Quadratic growth of residual phosphorus-32 in neutron-doped float-zone silicon

1. The chain and the claim

In neutron transmutation doping, a float-zone silicon crystal is placed in a neutron flux that converts some of its silicon-30 into the donor phosphorus-31. The new phosphorus sits in the same flux, and a second capture converts some of it into radioactive phosphorus-32. We describe this by a model with four steps and no other reactions:

    ³⁰Si + n → ³¹Si     capture, cross-section σ₃₀
    ³¹Si → ³¹P          beta decay, decay constant λ₁
    ³¹P + n → ³²P       capture, cross-section σ₃₁
    ³²P → ³²S           beta decay, decay constant λ₂

The cross-section σ₃₁ belongs to phosphorus-31. A decay constant is ln 2 divided by the half-life. The flux F, in neutrons per unit area and unit time, is switched on at time zero and is then constant and uniform through the crystal. The cross-sections are constants, averaged over a fixed neutron spectrum. A nucleus of cross-section σ captures with probability σF per unit time, so the two capture rates per nucleus are

    a = σ₃₀F,    b = σ₃₁F.

The number densities of the four species are N_Si30, N_Si31, N_P31 and N_P32. At time zero N_Si30 equals N₀ and the other three are zero. The burnup of a species is the fraction of it removed by capture, and low burnup means that both at and bt are small against 1.

The claim is that after an irradiation time t the density of phosphorus-32 is given by the quadratic law

    N_P32 ≈ N_Q,  where  N_Q = N₀σ₃₀σ₃₁F²t²/2 = abN₀t²/2,    (1)

provided that

    λ₁t ≫ 1,    λ₂t ≪ 1,    at ≪ 1,    bt ≪ 1.    (2)

We derive this first from balance equations for whole populations, and then from the probability of the history of a single nucleus. At each line marked "Predict", settle on your answer before reading on.

2. First derivation: balance equations

Step 1. Write gain minus loss for each species.

Each species is fed by the one before it in the chain and is drained by its own capture or decay:

    dN_Si30/dt = −aN_Si30    (3a)
    dN_Si31/dt = aN_Si30 − λ₁N_Si31    (3b)
    dN_P31/dt = λ₁N_Si31 − bN_P31    (3c)
    dN_P32/dt = bN_P31 − λ₂N_P32    (3d)

Predict: the term bN_P31 appears in both (3c) and (3d). From which of them does low burnup allow you to drop it?

It can be dropped from (3c). The density N_P31 cannot exceed the total amount of phosphorus-31 made so far, so over a time t this term removes at most the fraction bt of that total. In (3d) the same term is the whole source of phosphorus-32 and has to stay.

Equation (3a) gives N_Si30 = N₀ exp(−at), which differs from N₀ by at most the fraction at. At low burnup we therefore put N_Si30 = N₀ in (3b). Silicon-31 is then made at the constant rate aN₀.

Step 2. Solve for silicon-31.

Predict: a species is made at a constant rate and decays in proportion to its amount. Does it keep growing?

It levels off where decay balances production. To see this, multiply (3b) by the integrating factor exp(λ₁t):

    d/dt [N_Si31 exp(λ₁t)] = aN₀ exp(λ₁t).

Integrating from zero, where N_Si31 vanishes, gives

    N_Si31 = (aN₀/λ₁)[1 − exp(−λ₁t)].    (4)

For λ₁t ≫ 1 the density approaches the plateau aN₀/λ₁. On the plateau, silicon-31 decays at the rate aN₀ at which it is made.

Step 3. Solve for phosphorus-31.

Predict: what is the shape of N_P31 against time once the plateau is reached, and does that shape extrapolate back to the origin?

Without its loss term, (3c) says that N_P31 is the time integral of λ₁N_Si31. Integrating (4) gives

    N_P31 = aN₀[t − 1/λ₁ + exp(−λ₁t)/λ₁].    (5)

At long times this is the straight line aN₀(t − 1/λ₁). The line meets the time axis at 1/λ₁, so the phosphorus lags behind the first captures by that time. Adding (4) and (5) gives

    N_Si31 + N_P31 = aN₀t,    (6)

which accounts for every first capture.

Step 4. Solve for phosphorus-32.

Multiply (3d) by exp(λ₂t), integrate from zero, and call the integration variable s:

    N_P32 = b ∫₀ᵗ N_P31(s) exp[−λ₂(t − s)] ds.    (7)

Now insert (5). Its three terms s, 1/λ₁ and exp(−λ₁s)/λ₁ give three integrals J₁, J₂ and J₃. The first is done by parts, and the other two are integrals of exponentials. For λ₁ ≠ λ₂ the result is

    N_P32 = abN₀(J₁ − J₂ + J₃),    (8)

    J₁ = t/λ₂ − [1 − exp(−λ₂t)]/λ₂²,
    J₂ = [1 − exp(−λ₂t)]/(λ₁λ₂),
    J₃ = [exp(−λ₂t) − exp(−λ₁t)]/[λ₁(λ₁ − λ₂)].

So far we have used low burnup and neither of the conditions on the decay constants.

Step 5. Make the decay of phosphorus-32 slow.

Predict: J₁ has λ₂ in both denominators. Does it diverge as λ₂ goes to zero?

It stays finite, because the divergent parts cancel. Use the series

    1 − exp(−λ₂t) = λ₂t − λ₂²t²/2 + λ₂³t³/6 − …

Its first term cancels t/λ₂ and leaves J₁ = t²/2 − λ₂t³/6 + …. In the same limit J₂ tends to t/λ₁, and J₃ tends to [1 − exp(−λ₁t)]/λ₁². For λ₂t ≪ 1, therefore,

    N_P32 ≈ abN₀[t²/2 − t/λ₁ + (1 − exp(−λ₁t))/λ₁²].

Take out the factor t²/2 and write x = λ₁t:

    N_P32 ≈ N_Q g(x),    g(x) = 1 − 2/x + 2[1 − exp(−x)]/x².    (9)

Step 6. Make the decay of silicon-31 fast.

Predict: silicon-31 reaches its plateau exponentially. Does g approach 1 exponentially too?

It approaches 1 as a power of x. For x ≫ 1 the leading part of 1 − g is 2/x, because the lag found in Step 3 persists after the exponential has died away. As this term goes to zero, (9) becomes

    N_P32 ≈ abN₀t²/2 = N₀σ₃₀σ₃₁F²t²/2,

which is (1). A constant supply of silicon-31 gives a linear rise of phosphorus-31, and the integral of that linear rise is quadratic.

In the opposite limit, x ≪ 1, expanding the exponential in (9) gives g ≈ x/3. The growth is then cubic, N_P32 ≈ abN₀λ₁t³/6, since silicon-31 is itself still rising linearly and the chain contains one more integration.

3. Second derivation: the history of one nucleus

We now start afresh from the four steps of the model and use none of equations (3) to (9). Choose one nucleus that is silicon-30 at time zero, and let p be the probability that it is phosphorus-32 at time t. Expectation values add, so the expected density is N_P32 = N₀p.

Step 1. Find the waiting-time law.

Cut a time interval of length u into m equal slices. In each slice the nucleus captures with probability au/m, whatever happened before. The probability that it escapes capture in all slices is (1 − au/m)ᵐ, which tends to exp(−au) as m grows. The probability that its first capture falls between u and u + du is therefore a exp(−au) du.

The same argument with rate b gives the waiting time of a phosphorus-31 nucleus for its capture. With rate λ₂ it gives the probability exp(−λ₂r) that a phosphorus-32 nucleus survives for a time r.

Let D be the delay that the nucleus spends as silicon-31. We treat D as a random variable with a finite mean τ and leave its distribution open. The times spent in the four stages are taken to be independent of one another.

Step 2. Give each history its probability.

Predict: what must happen, and in what order, for the nucleus to be phosphorus-32 at time t?

It must capture at some time u, become phosphorus-31 at u + D, capture again at a later time v, and then survive from v to t. For a given delay the probabilities of these events multiply:

    dp = a exp(−au) du × b exp[−b(v − u − D)] dv × exp[−λ₂(t − v)].

Collect the exponentials into one weight w:

    dp = ab w du dv,    w = exp[−au − b(v − u − D) − λ₂(t − v)].    (10)

The allowed histories are the points of the (u, v) plane with u ≥ 0 and u + D ≤ v ≤ t. Different points are mutually exclusive histories, so their probabilities add.

Step 3. Measure the set of allowed histories.

Predict: two capture times, each between 0 and t, fill a square of area t². How much of the square is allowed when the delay is zero?

Half of it is allowed, namely the triangle in which the second capture comes after the first. With a delay D < t, the time u runs from 0 to t − D, and for each u the time v has an interval of length t − D − u available. Integrating that length over u gives the area

    A(D) = (t − D)²/2  for D < t,    A(D) = 0  for D ≥ t.    (11)

The delay shortens both legs of the triangle from t to t − D.

Step 4. Bound the weight.

Predict: without doing an integral, between what limits can you place w?

The exponent in (10) contains three durations: u, v − u − D and t − v. None is negative, and their sum is t − D, which is at most t. Let κ be the largest of the three rates a, b and λ₂. The exponent then lies between −κt and 0, so

    exp(−κt) ≤ w ≤ 1

throughout the triangle. Integrate (10) over the triangle and then average over the delay, writing that average as ⟨…⟩:

    ab⟨A⟩ exp(−κt) ≤ p ≤ ab⟨A⟩.    (12)

Step 5. Bound the mean area.

By (11) no area exceeds t²/2, so ⟨A⟩ ≤ t²/2. For a lower bound, take τ < t.

Predict: is the mean area larger or smaller than the area for the mean delay?

It is at least as large, because A(D) lies on or above its tangent at D = τ:

    A(D) ≥ (t − τ)²/2 − (t − τ)(D − τ).

For D < t the left side exceeds the right side by (D − τ)²/2. For D ≥ t the left side is zero and the right side is negative. The inequality thus holds for every delay. On averaging, the term in D − τ vanishes, leaving

    (t − τ)²/2 ≤ ⟨A⟩ ≤ t²/2.    (13)

Step 6. Close the bounds.

Put (13) into (12), multiply by N₀ and divide by N_Q = abN₀t²/2:

    (1 − τ/t)² exp(−κt) ≤ N_P32/N_Q ≤ 1.    (14)

When τ/t and κt both go to zero, the lower bound rises to meet the upper one, and

    N_P32 ≈ N₀ab t²/2 = N₀σ₃₀σ₃₁F²t²/2.

This is (1) again. For a decay with constant λ₁, the argument of Step 1 gives the delay the probability density λ₁ exp(−λ₁D), whose mean is τ = 1/λ₁. The requirements τ/t ≪ 1 and κt ≪ 1 are then the four conditions (2). In this derivation F² comes from the two captures, and t²/2 is the area of the ordered pairs of capture times.

4. What each route assumes

Both routes assume the four-step chain, a constant and uniform flux, constant cross-sections, and a crystal that starts with no silicon-31 and no phosphorus. Both need the conditions (2) to arrive at (1), but they use them at different points.

The first route treats the densities as smooth functions of time. It takes every loss to be proportional to the population present, with a constant coefficient, so both decays are exponential. It imposes low burnup at the start, slow decay of phosphorus-32 next, and fast decay of silicon-31 last. In return it gives formula (8), which holds at low burnup for any values of λ₁t and λ₂t.

The second route assigns probabilities to a single nucleus and yields an expected density. It assumes independent stage times, and constant rates for the two captures and for the decay of phosphorus-32. Of the silicon-31 delay it asks a mean shorter than t, with no particular distribution. It makes no approximation before its last step, so (14) holds at any burnup. The upper bound does not need τ < t, and N_Q is therefore a ceiling on the phosphorus-32 density at every irradiation time.

Predict: if the second route is given the exponential delay of the first, which function should the mean area reproduce?

It should reproduce g. Two integrations by parts give

    ⟨A⟩ = ∫₀ᵗ λ₁ exp(−λ₁D) (t − D)²/2 dD
        = t²/2 − t/λ₁ + [1 − exp(−λ₁t)]/λ₁²
        = (t²/2) g(λ₁t).

For κt ≪ 1, equation (12) then turns into (9). The two routes agree on the correction for the delay as well as on the leading term.

Predict: suppose the crystal starts with a phosphorus-31 density P₀. With what power of t does this contribute?

It contributes the first power, since these nuclei need a single capture. At low burnup, adding the constant P₀ to N_P31 in (7) adds bP₀[1 − exp(−λ₂t)]/λ₂ to N_P32. For λ₂t ≪ 1 this is bP₀t, and its ratio to N_Q is 2P₀/(aN₀t). The quadratic law thus survives if the initial phosphorus is small against the amount aN₀t made by the irradiation.

5. A model crystal doped to 50 Ω cm in 20 hours

Let the target resistivity be ρ = 50 Ω cm and the irradiation time t = 20 h. The following round values are assumed parameters of a model crystal, and every result below belongs to that model:

    density of silicon atoms: 5 × 10²² cm⁻³
    fraction of silicon-30: 0.03
    σ₃₀: 10⁻²⁵ cm²
    σ₃₁: 2 × 10⁻²⁵ cm²
    half-life of silicon-31: 2.5 h
    half-life of phosphorus-32: 14 days
    electron mobility μ: 1400 cm²/(V s)

The first two values give N₀ = 1.50 × 10²¹ cm⁻³. We take the resistivity to be that of the finished crystal, in which the silicon-31 has decayed and every phosphorus atom supplies one conduction electron. Other dopants and conduction by holes are left out. With q the elementary charge, the required donor density is

    N_D = 1/(qμρ) = 8.92 × 10¹³ cm⁻³.

Predict: does the lag of silicon-31 reduce the final donor density?

It does not, because the silicon-31 left at the end of the irradiation still decays to phosphorus-31 afterwards. By (6), N_D = aN₀t = N₀σ₃₀Ft. The required fluence is Ft = 5.94 × 10¹⁷ cm⁻², and the flux is F = 8.26 × 10¹² cm⁻² s⁻¹. Eliminating Ft from (1) gives

    N_Q = σ₃₁N_D²/(2N₀σ₃₀) = 5.30 × 10⁶ cm⁻³.    (15)

Predict: what happens to N_Q if the target resistivity is halved? What happens if the same resistivity is reached with twice the flux in half the time?

Halving ρ doubles N_D and multiplies N_Q by four. Doubling the flux and halving the time leaves the fluence unchanged, and N_Q with it.

Now check the conditions (2). The burnup parameters are at = 5.9 × 10⁻⁸ and bt = 1.2 × 10⁻⁷. The decay parameters are λ₂t = 0.0413 and λ₁t = 5.55.

Predict: which condition is met least well, and in which direction does it move the answer?

The largest of the four quantities that should be small is 1/(λ₁t) = 0.180, and the delay that it measures lowers the yield. The second route, through (14), places N_P32/N_Q between 0.645 and 1. The first route gives g = 0.704 from (9), and a ratio of 0.696 from (8), which includes the decay of phosphorus-32. The delay thus accounts for most of the shortfall. At the end of the irradiation

    N_P32 = 3.69 × 10⁶ cm⁻³,

and the quadratic law exceeds this value by 44 percent.

Predict: at the same target resistivity, does the quadratic law keep improving as the irradiation is made longer?

It improves at first and then worsens, because raising λ₁t also raises λ₂t. The following cases share one fluence, and hence one value of N_Q:

    t = 5 h:  λ₁t = 1.39,  λ₂t = 0.0103,  ratio 0.337,  lower bound 0.0769
    t = 20 h:  λ₁t = 5.55,  λ₂t = 0.0413,  ratio 0.696,  lower bound 0.645
    t = 100 h:  λ₁t = 27.7,  λ₂t = 0.206,  ratio 0.872,  lower bound 0.756
    t = 500 h:  λ₁t = 139,  λ₂t = 1.03,  ratio 0.720,  lower bound 0.351

Here the ratio is N_P32/N_Q from (8), and the lower bound is that of (14). In each case the result of the first route lies within the bounds of the second.

The ratio N_P32/N_Q from (8) is plotted against the irradiation time for the model crystal at fixed ρ = 50 Ω cm, together with g from (9) and the two bounds of (14). At short times it follows g, since the silicon-31 delay causes nearly all of the shortfall, but at long times the decay of phosphorus-32 pulls it down while g goes on rising toward 1. It stays between the bounds throughout and comes closest to the quadratic law near t = 100 h, where it is about 0.87.

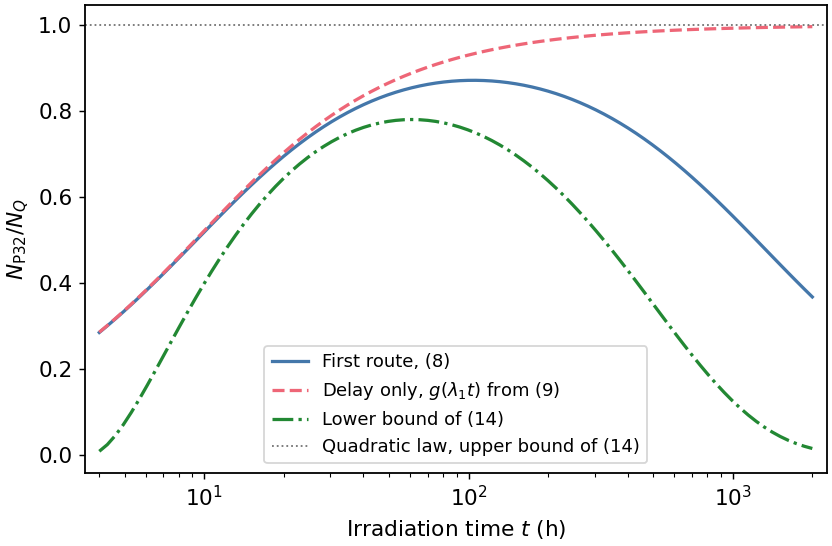

Predict: once the flux is switched off, does the remaining silicon-31 add any phosphorus-32?

It adds none, since b is now zero and (3d) has no source. After a further time t′ the density has fallen by the factor exp(−λ₂t′). The activity of phosphorus-32 per unit volume is λ₂N_P32, with one becquerel (Bq) meaning one decay per second. For the model crystal irradiated for 20 h it starts at 2.11 Bq/cm³, below the ceiling λ₂N_Q = 3.04 Bq/cm³ set by the quadratic law, and it falls by a factor of ten every (ln 10)/λ₂ = 46.5 days.